# Barrier frequency and crossover temperature from H and D hopping on Cu(001)

**Problem.** Hop-rate ratios $R=k_\mathrm{H}/k_\mathrm{D}$, made for this exercise, are $R_1=$ 4.1 at $T_1=$ 70 K and $R_2=$ 2.0 at $T_2=$ 100 K. Each $\ln R_i$ has an independent error of standard deviation $\sigma=$ 0.05. Infer the barrier frequency $\omega$ of H, its crossover temperature $T_c$ and the barrier difference $\Delta=V_\mathrm{D}-V_\mathrm{H}$.

**Model.** Both isotopes (1.008 and 2.014 amu) move on one potential above a rigid surface. The hop coordinate separates and sees the barrier $-\tfrac12 m\omega^2x^2$, so $\omega_\mathrm{D}=\omega/s$ with $s=\sqrt{m_\mathrm{D}/m_\mathrm{H}}$. Stable vibrations stay in their ground states; the barrier height $V$ includes their zero-point energies. With $\beta=1/k_BT$, transition-state theory gives per path

$$k=\kappa\,\frac{k_BT}{h}\,e^{-\beta V}.$$

**Thermal factor.** Measure $E$ from the barrier top. Kemble's transmission probability for the parabola is $P=1/(1+e^{-2\pi E/\hbar\omega})$. Integrate over all energies and divide by the classical integral, $1/\beta$. With $u=\beta\hbar\omega$, $\theta=u/2\pi$ and $z=e^{-2\pi E/\hbar\omega}$,

$$\kappa=\beta\int_{-\infty}^{\infty}Pe^{-\beta E}dE=\theta\int_0^\infty\frac{z^{\theta-1}}{1+z}\,dz .$$

Euler's reflection formula and sine product give, for $0<\theta<1$,

$$\kappa=\frac{u/2}{\sin(u/2)}=\prod_{n=1}^\infty\left[1-\left(\frac{u}{2\pi n}\right)^2\right]^{-1}.$$

This is the oscillator's quantum-to-classical partition-function ratio, $(u/2)/\sinh(u/2)$, at $\omega\to i\omega$. As $E\to-\infty$ the integrand behaves as $e^{\beta E(1/\theta-1)}$, so $\kappa$ diverges at $\theta=1$:

$$T_c=\frac{\hbar\omega}{2\pi k_B},\qquad \theta=\frac{T_c}{T}.$$

**Inversion.** For $T>T_c$,

$$\ln R=\frac{\Delta}{k_BT}+g(\theta),\qquad g(\theta)=\ln\frac{s\sin(\pi\theta/s)}{\sin\pi\theta}.$$

With $\theta_i=T_c/T_i$, eliminate $\Delta$:

$$T_1\ln R_1-T_2\ln R_2=T_1g(\theta_1)-T_2g(\theta_2)\equiv F(T_c).$$

Expanding the logarithm of the product,

$$F=\sum_{j=1}^\infty\frac{\zeta(2j)}{j}\,(1-s^{-2j})\,(T_1^{1-2j}-T_2^{1-2j})\,T_c^{2j}.$$

Every coefficient is positive because $s>1$ and $T_1<T_2$. Thus $F$ rises monotonically from 0 to $\infty$ on $0<T_c<T_1$, and a positive measured value has a unique root. The data give $F=$ 29.5 K. Solve for $T_c$; then $\Delta=k_BT_2[\ln R_2-g(\theta_2)]$.

**Error propagation.** Let $\epsilon_i$ be the error of $\ln R_i$, and define

$$g_i'=g'(\theta_i)=\pi\left[\frac1s\cot\frac{\pi\theta_i}{s}-\cot\pi\theta_i\right].$$

To first order, $T_i\epsilon_i=\delta\Delta/k_B+g_i'\,\delta T_c$. Hence

$$\delta T_c=\frac{T_1\epsilon_1-T_2\epsilon_2}{g_1'-g_2'},\qquad \frac{\delta\Delta}{k_B}=\frac{g_1'T_2\epsilon_2-g_2'T_1\epsilon_1}{g_1'-g_2'}.$$

Independent errors add in quadrature:

$$\sigma_{T_c}=\sigma\,\frac{\sqrt{T_1^2+T_2^2}}{g_1'-g_2'},\qquad \sigma_\Delta=k_B\sigma\,\frac{\sqrt{(g_2'T_1)^2+(g_1'T_2)^2}}{g_1'-g_2'}.$$

**Results.** Here $g_1'=$ 3.93 and $g_2'=$ 1.36, and the model's parameters are:

| Parameter | Value |
|---|---|
| $T_c$ (H) | 56.2 ± 2.4 K |
| $T_c/s$ (D) | 39.8 ± 1.7 K |
| $\hbar\omega$ | 30.4 ± 1.3 meV |
| $\Delta$ | 3.3 ± 0.7 meV |

At $T_1$, $\kappa_\mathrm{H}=$ 4.3 and $\kappa_\mathrm{D}=$ 1.8. The correlation $\langle\delta T_c\,\delta\Delta\rangle/\sigma_{T_c}\sigma_\Delta$ is −0.93: more tunnelling trades against a smaller zero-point difference.

Equally precise ratios at 150 and 200 K would give $\sigma_{T_c}=$ 58 K, over ten times larger. The sensitivity comes from the pole of $g'$ at $T_c$.

The steep rise of $\ln R$ as $\theta=T_c/T$ approaches 1 is the tunnelling term $g(\theta)$, the gap between the full model and the straight line $\Delta/k_BT$, both drawn for $T_c=$ 56.2 K and $\Delta=$ 3.3 meV. The given ratios, at $\theta_2=$ 0.56 and $\theta_1=$ 0.80, lie where the curve bends strongly. At the hotter pair, 150 and 200 K (vertical lines), the gap is small and the curve nearly straight, so tunnelling is hard to tell from a larger $\Delta$.

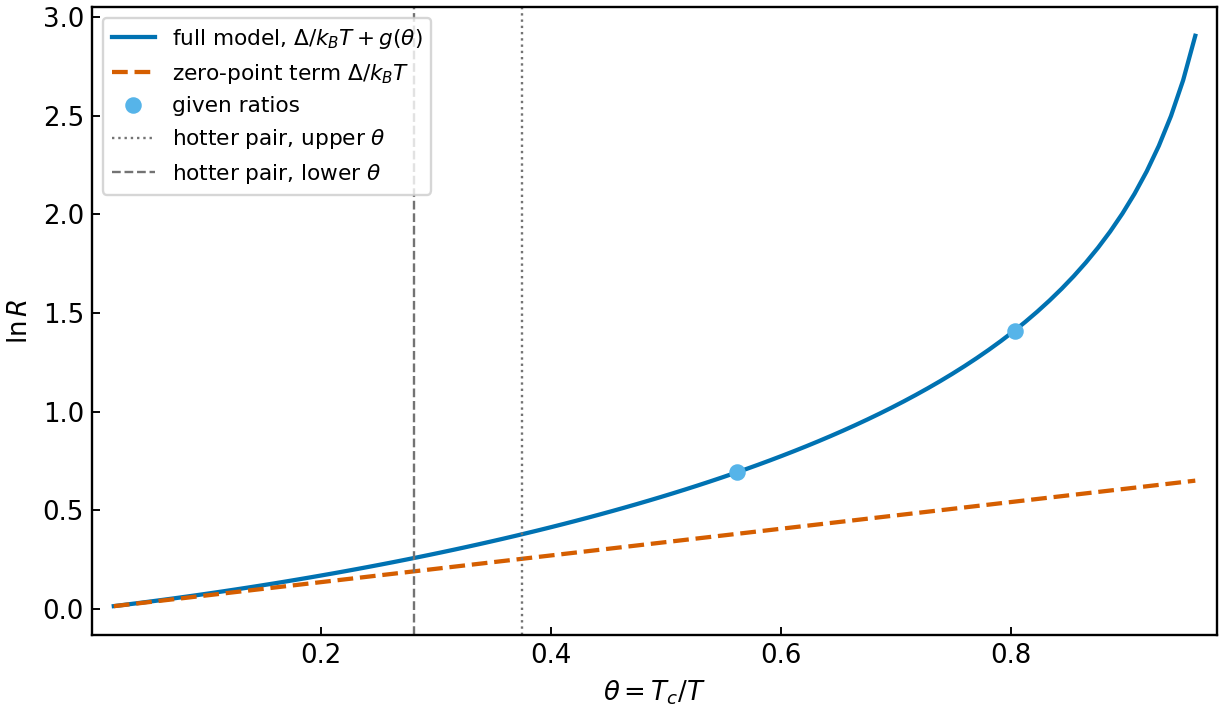

**Check on the energy range.** The integral includes energies below the well's ground level, $E<-V$. Since $P<e^{2\pi E/\hbar\omega}$, their share of $\kappa$ is bounded by

$$\frac{\theta}{\kappa\,(1-\theta)}\,e^{-\beta V(1/\theta-1)}.$$

For H at $T_1$ and an assumed $V_\mathrm{H}=$ 0.2 eV, the bound is 2.7 × 10⁻⁴, less than a tenth of $\sigma$.